# Appendix A. Level pairs and intensity sharing in a $^2\Pi$ state with Renner–Teller and spin–orbit coupling

## A.1 Model and results

A linear triatomic molecule in an isolated $^2\Pi$ state has two orbital components $|\pm\rangle$, with axial orbital angular momentum $\Lambda=\pm1$, and a spin projection $\Sigma=\pm\frac12$. The bending mode is a two-dimensional harmonic oscillator with dimensionless amplitude $q$, azimuth $\phi$, quantum number $v$ and angular momentum $l=v,v-2,\dots,-v$. Angular momenta are in units of $\hbar$ and energies are wavenumbers. Stretching and end-over-end rotation are left out. The Hamiltonian is

$$H=\omega h+A\Lambda\Sigma+\tfrac12\epsilon\omega q^2\left(e^{2i\phi}\sigma_-+e^{-2i\phi}\sigma_+\right),\qquad h=\tfrac12\left(-\nabla^2+q^2\right).\tag{A1}$$

Here $\omega$ is the bending wavenumber, $A\neq0$ the spin–orbit constant, $\epsilon$ the Renner parameter and $\sigma_\pm=|\pm\rangle\langle\mp|$. As an operator, $\Lambda=P_+-P_-$ with $P_\pm=|\pm\rangle\langle\pm|$. At $A=0$ the two bending potentials are $\frac12\omega(1\pm\epsilon)q^2$, and we require $|\epsilon|<1$ so that both confine. Since $\Lambda H(\epsilon)\Lambda=H(-\epsilon)$, the energies and the weights of the orbital components are even in $\epsilon$.

The coupling changes $l$ by $\pm2$ and $\Lambda$ by $\mp2$, so $K=l+\Lambda$ is conserved, as is $\Sigma$. Reversing $l$, $\Lambda$ and $\Sigma$ together leaves $H$ unchanged, so it suffices to take $K\ge0$. We abbreviate

$$a=A\Sigma,\qquad g=\tfrac12\epsilon\omega,\qquad N=v+1,\qquad s=\sqrt{N^2-K^2}.$$

At $A=\epsilon=0$ the shell $N$ has energy $\omega N$, and its states of given $K$ and $\Sigma$ are $(\Lambda=+1,\ l=K-1)$ and $(\Lambda=-1,\ l=K+1)$. For $N=K+2,K+4,\dots$ both exist and form a *non-unique pair*, whose lower member is called $\mu$ and whose upper member is called $\kappa$. For $N=K\ge1$ the second state would need $l>v$, and the first stands alone as a *unique level*.

Intensities refer to an allowed transition to a $^2\Sigma$ state with orbital function $|0\rangle$. That state has a confining, axially symmetric bending potential with eigenfunctions $|v'l'\rangle$. In the Condon approximation the two circular components of the dipole operator are $D_\pm=d\,|0\rangle\langle\pm|$. They act neither on the spin nor on the bending motion, and reflection symmetry gives them the same magnitude $d$. The strength of a sub-band from a state $\Psi$, and its sum over a progression, are

$$S(v',l')=\sum_\pm\left|\langle0;v'l'|D_\pm|\Psi\rangle\right|^2,\qquad S_{l'}=\sum_{v'}S(v',l').\tag{A2}$$

These strengths contain no frequency, population or rotational factor.

Three results are to be derived. First, at leading order in $A/\omega$ and $\epsilon$, with the ratio of the two arbitrary, a pair lies at

$$E_{\kappa,\mu}=\omega(v+1)\pm r,\qquad 2r=\sqrt{A^2+\epsilon^2\omega^2\left[(v+1)^2-K^2\right]},\tag{A3}$$

and its mixing angle obeys

$$\tan2\beta=\frac{|\epsilon|\,\omega\sqrt{(v+1)^2-K^2}}{|A|},\qquad0\le\beta<\frac\pi4.\tag{A4}$$

Second, at the same order,

$$S_{K-1}:S_{K+1}=\begin{cases}\cos^2\beta:\sin^2\beta&\text{for }\mu\text{ with }A\Sigma<0\text{ and }\kappa\text{ with }A\Sigma>0,\\ \sin^2\beta:\cos^2\beta&\text{for }\mu\text{ with }A\Sigma>0\text{ and }\kappa\text{ with }A\Sigma<0.\end{cases}\tag{A5}$$

Third, the spin–orbit splitting $A_{\rm eff}=E(\Sigma=\frac12)-E(\Sigma=-\frac12)$ of a unique level is, through order $\epsilon^2$ and to first order in $A$,

$$A_{\rm eff}=A\left[1-\tfrac18\epsilon^2K(K+1)\right].\tag{A6}$$

## A.2 First derivation: coupled radial equations

### Separation of the azimuth

A state of given $K$ and $\Sigma$ has the form

$$\Psi=\frac1{\sqrt{2\pi}}\left[f(q)\,e^{i(K-1)\phi}|+\rangle+u(q)\,e^{i(K+1)\phi}|-\rangle\right].$$

Collecting the coefficients of $|+\rangle$ and $|-\rangle$ in $H\Psi=E\Psi$ gives

$$(\omega h_{K-1}+a-E)f+gq^2u=0,\qquad(\omega h_{K+1}-a-E)u+gq^2f=0,\tag{A7}$$

where

$$h_l=\frac12\left(-\frac{d^2}{dq^2}-\frac1q\frac d{dq}+\frac{l^2}{q^2}+q^2\right).$$

On regular, normalisable functions $h_l$ is self-adjoint in the scalar product $\langle f|u\rangle=\int_0^\infty fu\,q\,dq$. Its eigenvalues are $2n+|l|+1$, with $n=0,1,\dots$, and we choose its normalised eigenfunctions as

$$R_{n,l}=(-1)^n\sqrt{\frac{2\,n!}{(n+|l|)!}}\;q^{|l|}e^{-q^2/2}L_n^{|l|}(q^2),\tag{A8}$$

with $L_n^\alpha$ the associated Laguerre polynomials.

### Non-unique pairs

Let $R_+$ and $R_-$ be the functions of shell $N$ with $l=K-1$ and $l=K+1$. Treat $a$ and $g$ as quantities of first order, and write $f=c_+R_++f_1$, $u=c_-R_-+u_1$ and $E=\omega N+\delta$. The first-order part of (A7) is

$$\omega(h_{K-1}-N)f_1=(\delta-a)c_+R_+-gc_-q^2R_-,$$

$$\omega(h_{K+1}-N)u_1=(\delta+a)c_-R_--gc_+q^2R_+.$$

Take the scalar product of the first equation with $R_+$ and of the second with $R_-$. The left sides vanish by self-adjointness, which leaves the solvability conditions

$$\begin{pmatrix}a&gJ\\ gJ&-a\end{pmatrix}\begin{pmatrix}c_+\\ c_-\end{pmatrix}=\delta\begin{pmatrix}c_+\\ c_-\end{pmatrix},\qquad J=\langle R_-|q^2|R_+\rangle.\tag{A9}$$

For $K\ge1$ we have $R_+=R_{n,K-1}$ and $R_-=R_{n-1,K+1}$, with $N=2n+K$ and $n\ge1$. The substitution $x=q^2$ gives

$$J=-\sqrt{\frac{n!\,(n-1)!}{(n+K-1)!\,(n+K)!}}\int_0^\infty x^{K+1}e^{-x}L_{n-1}^{K+1}(x)\,L_n^{K-1}(x)\,dx.$$

Two applications of $L_n^\alpha=L_n^{\alpha+1}-L_{n-1}^{\alpha+1}$, with polynomials of negative degree read as zero, yield

$$L_n^{K-1}=L_n^{K+1}-2L_{n-1}^{K+1}+L_{n-2}^{K+1}.$$

The orthogonality relation $\int_0^\infty x^\alpha e^{-x}L_m^\alpha L_n^\alpha\,dx=\delta_{mn}(n+\alpha)!/n!$ selects the middle term. The integral is therefore $-2(n+K)!/(n-1)!$, and

$$J=2\sqrt{n(n+K)}=\sqrt{N^2-K^2}=s.$$

For $K=0$ the two radial functions coincide. The virial theorem of the oscillator then gives $J=\langle q^2\rangle=N$, which is again $s$.

The eigenvalues of (A9) are $\delta=\pm\sqrt{a^2+g^2s^2}$. Since $a^2=A^2/4$ for either spin projection, this is (A3).

To write the eigenvectors, call $|{\rm lo}\rangle$ the uncoupled state with $a\Lambda=-|A|/2$ and $|{\rm hi}\rangle$ the one with $a\Lambda=+|A|/2$. Put $\cos2\beta=|A|/2r$ and $\sin2\beta=|\epsilon|\omega s/2r$, which is the angle (A4), and let $\eta$ be the sign of $\epsilon$. In the order (lo, hi) the matrix of (A9) becomes

$$r\begin{pmatrix}-\cos2\beta&\eta\sin2\beta\\ \eta\sin2\beta&\cos2\beta\end{pmatrix}.$$

Its eigenvectors for $-r$ and $+r$ are

$$|\mu\rangle=\cos\beta\,|{\rm lo}\rangle-\eta\sin\beta\,|{\rm hi}\rangle,\qquad|\kappa\rangle=\eta\sin\beta\,|{\rm lo}\rangle+\cos\beta\,|{\rm hi}\rangle.\tag{A10}$$

The state $|{\rm lo}\rangle$ has $l=K-1$ when $A\Sigma<0$ and $l=K+1$ when $A\Sigma>0$.

### Sub-band strengths

The operator $D_+$ picks out $f$, and the integral over $\phi$ then requires $l'=K-1$. Likewise $D_-$ picks out $u$ and requires $l'=K+1$. With $R'_{v'l'}$ the radial functions of the $^2\Sigma$ state, the leading order of (A2) is

$$S(v',K\mp1)=d^2c_\pm^2F_\pm(v'),\qquad F_\pm(v')=\langle R'_{v',K\mp1}|R_\pm\rangle^2.\tag{A11}$$

At fixed $l'$ the functions $R'_{v'l'}$ are complete, so each set of Franck–Condon factors $F_\pm$ sums to one. Hence $S_{K\mp1}=d^2c_\pm^2$, and the coefficients (A10) give (A5).

If the $^2\Sigma$ state is harmonic with the same $\omega$, then $F_\pm=\delta_{v'v}$ and (A5) holds for the two individual sub-bands with $v'=v$. For another bending potential, the ratio of two individual sub-bands carries the factor $F_+/F_-$. The transitions from $\mu$ and from $\kappa$ to one and the same state $|v'l'\rangle$ have a common Franck–Condon factor, so they divide the strength $d^2F_\pm$ in the fractions $\cos^2\beta$ and $\sin^2\beta$. For $K=0$ the values $l'=\mp1$ belong to one degenerate level, and their strengths add in one sub-band.

### Unique levels

Now keep $a$ to all orders, with $|A|<2\omega$, and expand in $g$. The zeroth-order solution is $f=R_{0,K-1}$, $u=0$ and $E=\omega K+a$. Equation (A8) shows that

$$q^2R_{0,K-1}=\sqrt{K(K+1)}\;R_{0,K+1}.$$

The source term of the second equation (A7) is thus an eigenfunction of $h_{K+1}$, with eigenvalue $K+2$. To first order in $g$ that equation is solved by

$$u=-\frac{g\sqrt{K(K+1)}}{2(\omega-a)}\,R_{0,K+1}.$$

Project the first equation (A7) on $R_{0,K-1}$, with the normalisation $\langle R_{0,K-1}|f\rangle=1$. This gives $E-\omega K-a=g\langle R_{0,K-1}|q^2|u\rangle$, or

$$E=\omega K+a-\frac{g^2K(K+1)}{2(\omega-a)}+O(\epsilon^4).\tag{A12}$$

The third order is absent because $E$ is even in $\epsilon$. Subtracting the value at $a=-A/2$ from that at $a=A/2$ gives

$$A_{\rm eff}=A\left[1-\frac{\epsilon^2K(K+1)}{8\left(1-A^2/4\omega^2\right)}\right],\tag{A13}$$

whose term linear in $A$ is (A6). As $a\to0$, the admixed component has weight $\langle u|u\rangle=\epsilon^2K(K+1)/16$. The bracket in (A6) therefore equals $1-2\langle u|u\rangle=\langle\Lambda\rangle$, the orbital angular momentum that remains in the coupled state.

## A.3 Second derivation: operator algebra

### Resonant and non-resonant coupling

Introduce two independent boson operators $b_\pm$ for the circular bending quanta, with $n_\pm=b_\pm^\dagger b_\pm$ and

$$h=n_++n_-+1=N,\qquad l=n_+-n_-,\qquad qe^{i\phi}=b_+^\dagger+b_-.$$

In this section $N$ and $K$ also denote the corresponding operators, and

$$n_\pm=\tfrac12\left[N-1\pm(K-\Lambda)\right].\tag{A14}$$

Squaring $b_+^\dagger+b_-$ splits the Hamiltonian into $H=H_0+V_0+V_1$, where $H_0=\omega N+a\Lambda$ and

$$V_0=2g\left(b_+^\dagger b_-\sigma_-+b_-^\dagger b_+\sigma_+\right),\qquad V_1=\sum_{j=1}^2\left(X_j+X_j^\dagger\right),\tag{A15}$$

$$X_1=g\,b_+^{\dagger2}\sigma_-,\qquad X_2=g\,b_-^{\dagger2}\sigma_+.$$

The resonant part $V_0$ conserves $N$. Each $X_j$ raises $N$ by two and obeys $[H_0,X_j]=\Delta_jX_j$, with $\Delta_1=2(\omega-a)$ and $\Delta_2=2(\omega+a)$.

For $|A|<2\omega$ both denominators are positive, and the anti-Hermitian operator

$$G=\sum_j\frac{X_j-X_j^\dagger}{\Delta_j}$$

satisfies $[G,H_0]=-V_1$. The commutator expansion of the unitary transformation then gives

$$e^GHe^{-G}=H_0+V_0+[G,V_0]+\tfrac12[G,V_1]+O(\epsilon^3).$$

The term $[G,V_0]$ and the commutators of two raising or two lowering operators in $[G,V_1]$ change $N$. They are of order $\epsilon^2$ and have no elements within a shell, so they first affect the energies in fourth order. The mixed products of $X_1$ with $X_2^\dagger$, and their adjoints, vanish because $\sigma_\pm^2=0$. The part of second order that conserves $N$ is therefore $H_2=\sum_j[X_j,X_j^\dagger]/\Delta_j$. With $\sigma_\pm\sigma_\mp=P_\pm$, $b^{\dagger2}b^2=n(n-1)$ and $b^2b^{\dagger2}=(n+1)(n+2)$ it reads

$$\begin{aligned}H_2={}&g^2P_+\left[\frac{n_-(n_--1)}{\Delta_2}-\frac{(n_++1)(n_++2)}{\Delta_1}\right]\\ &+g^2P_-\left[\frac{n_+(n_+-1)}{\Delta_1}-\frac{(n_-+1)(n_-+2)}{\Delta_2}\right].\end{aligned}\tag{A16}$$

### Pair splitting from an operator square

At first order the Hamiltonian within a shell is $\omega N+M$, with $M=a\Lambda+V_0$. Since $\Lambda$ anticommutes with $\sigma_\pm$, it anticommutes with $V_0$. Together with $\Lambda^2=1$ this gives $M^2=a^2+V_0^2$, where

$$V_0^2=4g^2\left[n_-(n_++1)P_++n_+(n_-+1)P_-\right].$$

By (A14), $4n_-(n_++1)=(N-K)(N+K)$ when $\Lambda=+1$, and $4n_+(n_-+1)$ has the same value when $\Lambda=-1$. The two projectors add to unity, so

$$M^2=a^2+g^2\left(N^2-K^2\right)=r^2.\tag{A17}$$

Every eigenvalue of $M$ is thus $+r$ or $-r$. A non-unique pair contains one state of each $\Lambda$, and $V_0$ has no diagonal elements, so the trace of $M$ over the pair is zero. Each sign therefore occurs once, which proves (A3).

### Intensities from a sum rule

The same anticommutation gives

$$\Lambda M+M\Lambda=2a.$$

In an eigenstate with $M=\pm r$, the expectation value of the left side is $\pm2r\langle\Lambda\rangle$. Hence

$$\langle\Lambda\rangle_\kappa=\frac{A\Sigma}r,\qquad\langle\Lambda\rangle_\mu=-\frac{A\Sigma}r.\tag{A18}$$

The eigenstates of $H$ follow by applying $e^{-G}$, and $G$ is of order $\epsilon$, so (A18) holds for them at leading order. Define $\beta$ here by $\cos2\beta=|\langle\Lambda\rangle|=|A|/2r$. Then (A17) gives $\tan^22\beta=4g^2s^2/A^2$, which is (A4).

In a state of definite $K$, the component $\Lambda=\pm1$ has $l=K\mp1$, and the dipole operator conserves $l$. Closure over the bending states of the $^2\Sigma$ state turns (A2) into

$$S_{K\mp1}=\langle D_\pm^\dagger D_\pm\rangle=d^2\langle P_\pm\rangle=\tfrac12d^2\left(1\pm\langle\Lambda\rangle\right).\tag{A19}$$

For $\mu$ with $A\Sigma<0$, and for $\kappa$ with $A\Sigma>0$, (A18) gives $\langle\Lambda\rangle=+\cos2\beta$. The two strengths are then $d^2\cos^2\beta$ and $d^2\sin^2\beta$. In the other two cases $\langle\Lambda\rangle$ changes sign and the strengths are interchanged, which proves (A5).

### Unique levels

A unique level has $\Lambda=+1$, $n_+=K-1$ and $n_-=0$. It is annihilated by $V_0$, so $M=a$, and the first correction comes from (A16):

$$E=\omega K+a-\frac{g^2K(K+1)}{\Delta_1}.$$

Expanding $1/\Delta_1=(1+a/\omega+\dots)/2\omega$ and inserting $g^2=\epsilon^2\omega^2/4$ gives

$$E=\omega K-\tfrac18\epsilon^2\omega K(K+1)+A\Sigma\left[1-\tfrac18\epsilon^2K(K+1)\right]+\dots$$

The coefficient of $\Sigma$ is (A6). Keeping $\Delta_1$ unexpanded reproduces (A13).

## A.4 What each route assumes

**Common premises.** Both routes start from (A1): one isolated $^2\Pi$ state, harmonic bending, a Renner–Teller term quadratic in $q$, a spin–orbit constant independent of $q$, and no stretching or rotation. Both use a constant transition moment and the completeness of the $^2\Sigma$ bending functions.

Both are expansions at fixed $v$. Shells of the same $K$ are $2\omega$ apart, and since $n_\pm\le N-1$ and $s\le N$, no element of (A15) that starts in shell $N$ exceeds $|g|(N+1)$ in magnitude. The premises for (A3)–(A5) are therefore

$$|A|\ll2\omega,\qquad|g|(N+1)\ll2\omega,$$

with no condition on $\epsilon\omega/A$. For (A13), $A$ need not be small, but the coupling elements must be small against $2\omega-|A|$. The step from (A13) to (A6) adds the premise $A^2\ll4\omega^2$.

**The radial route** assumes that the regular, normalisable solutions of (A7) can be expanded in the small parameters. It uses harmonicity through the Laguerre form (A8), which fixes the integral $J$ and makes $q^2R_{0,K-1}$ a single eigenfunction. It yields wavefunctions, and with them the individual strengths (A11) for any confining, axially symmetric $^2\Sigma$ potential.

**The operator route** uses no radial function. It takes harmonicity in the form of the boson commutators, which give each $X_j$ a single denominator $\Delta_j$. It needs the orbital space to be two-dimensional, so that $\sigma_\pm^2=0$ and $\Lambda$ anticommutes with the coupling, and it assumes that the expansion in $G$ may be truncated. Its sum rule (A19) yields strengths summed over $v'$.

The operator route also supplies the first term omitted from (A3). When $A/\omega$ and $\epsilon$ count as the same order, setting $a=0$ in the denominators of (A16) causes an error of third order. Equation (A14) then reduces it to

$$H_2=-\tfrac18\epsilon^2\omega N(1+K\Lambda).$$

The centre of the pair thus moves by $-\epsilon^2\omega N/8$, and $a$ in (A17) is replaced by $a-\epsilon^2\omega NK/8$. Through second order the separation is

$$E_\kappa-E_\mu=2r-\frac{A\Sigma\,\epsilon^2\omega NK}{4r}.\tag{A20}$$

The independence of $\Sigma$ in (A3) is therefore a leading-order property for $K>0$.

## A.5 A model cation

Consider a model linear triatomic cation with an inverted $^2\Pi_g$ state, patterned on the $\tilde X\,^2\Pi_g$ state of CO$_2^+$. Its assumed parameters are $A$ = −160 cm$^{-1}$, $\omega$ = 500 cm$^{-1}$ and $\epsilon$ = −0.2, and the numbers below belong to this model. The expansion parameters are $|A|/2\omega$ = 0.16 and, at $v=3$, $|g|(N+1)/2\omega$ = 0.25.

The columns marked "num." come from diagonalising $H_0+V_0+V_1$ at fixed $K$ and $\Sigma$ in the states with $n_-\le11$. The numerical weight $\langle P_+\rangle$ refers to $\mu$ with $\Sigma=\frac12$ and follows from the Hellmann–Feynman relation $\langle\Lambda\rangle=\partial E/\partial a$. Because $A<0$, its leading-order value is $\cos^2\beta$. Energies are in cm$^{-1}$.

| $v$ | $K$ | $2r$ | $E_\kappa-E_\mu$, num., $\Sigma=\frac12$ | $E_\kappa-E_\mu$, num., $\Sigma=-\frac12$ | $\cos^2\beta$ | $\langle P_+\rangle$, num. |
|---|---|---|---|---|---|---|
| 1 | 0 | 256.1 | 255.8 | 255.8 | 0.812 | 0.807 |
| 2 | 1 | 325.0 | 331.7 | 315.4 | 0.746 | 0.753 |
| 3 | 0 | 430.8 | 429.7 | 429.7 | 0.686 | 0.672 |
| 3 | 2 | 381.6 | 396.4 | 359.0 | 0.710 | 0.734 |

Each numerical separation differs from $2r$ by less than a tenth of $2r$. For $K>0$ the separation with $\Sigma=\frac12$ lies above $2r$ and that with $\Sigma=-\frac12$ below it, in agreement with the sign in (A20). For $v=2$, $K=1$ and $\Sigma=\frac12$, (A5) divides the strength of $\mu$ between $l'=0$ and $l'=2$ as 0.746 : 0.254, and that of $\kappa$ in the inverse ratio.

The plot below follows the separation of the pair with $v=2$, $K=1$ as $|\epsilon|$ is varied at fixed $A$ = −160 cm$^{-1}$ and $\omega$ = 500 cm$^{-1}$. The leading-order value $2r$ rises from the spin–orbit limit $|A|$ towards the Renner–Teller limit $|\epsilon|\omega s$, and the two terms of (A3) are equal at $|\epsilon|$ = 0.11. The numerical separations stay close to $2r$ through this crossover, while the gap between the two spin projections grows with $|\epsilon|$, as (A20) predicts.

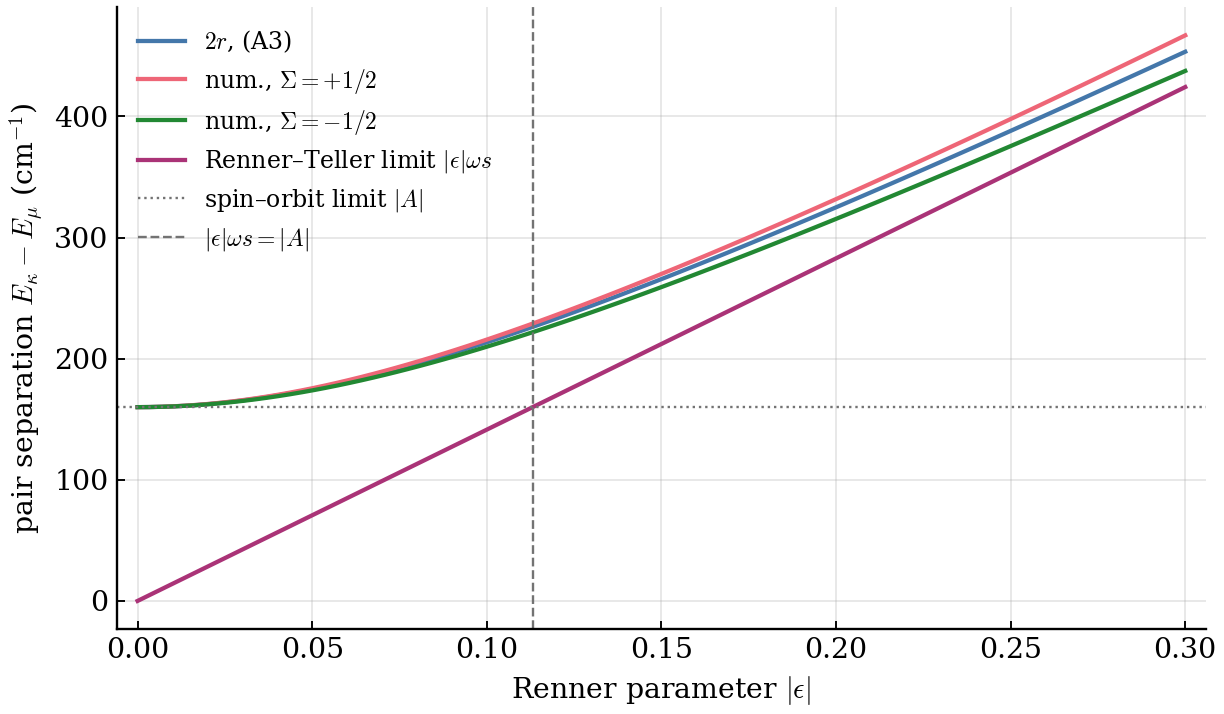

The unique levels have the following splittings $A_{\rm eff}$, in cm$^{-1}$.

| $v$ | $K$ | (A6) | (A13) | num. |
|---|---|---|---|---|
| 0 | 1 | -158.40 | -158.36 | -158.31 |
| 1 | 2 | -155.20 | -155.07 | -154.98 |
| 2 | 3 | -150.40 | -150.15 | -150.24 |

For these three levels (A13) agrees with the numerical splitting to within 1 percent, and $|A_{\rm eff}|$ decreases as $K$ increases.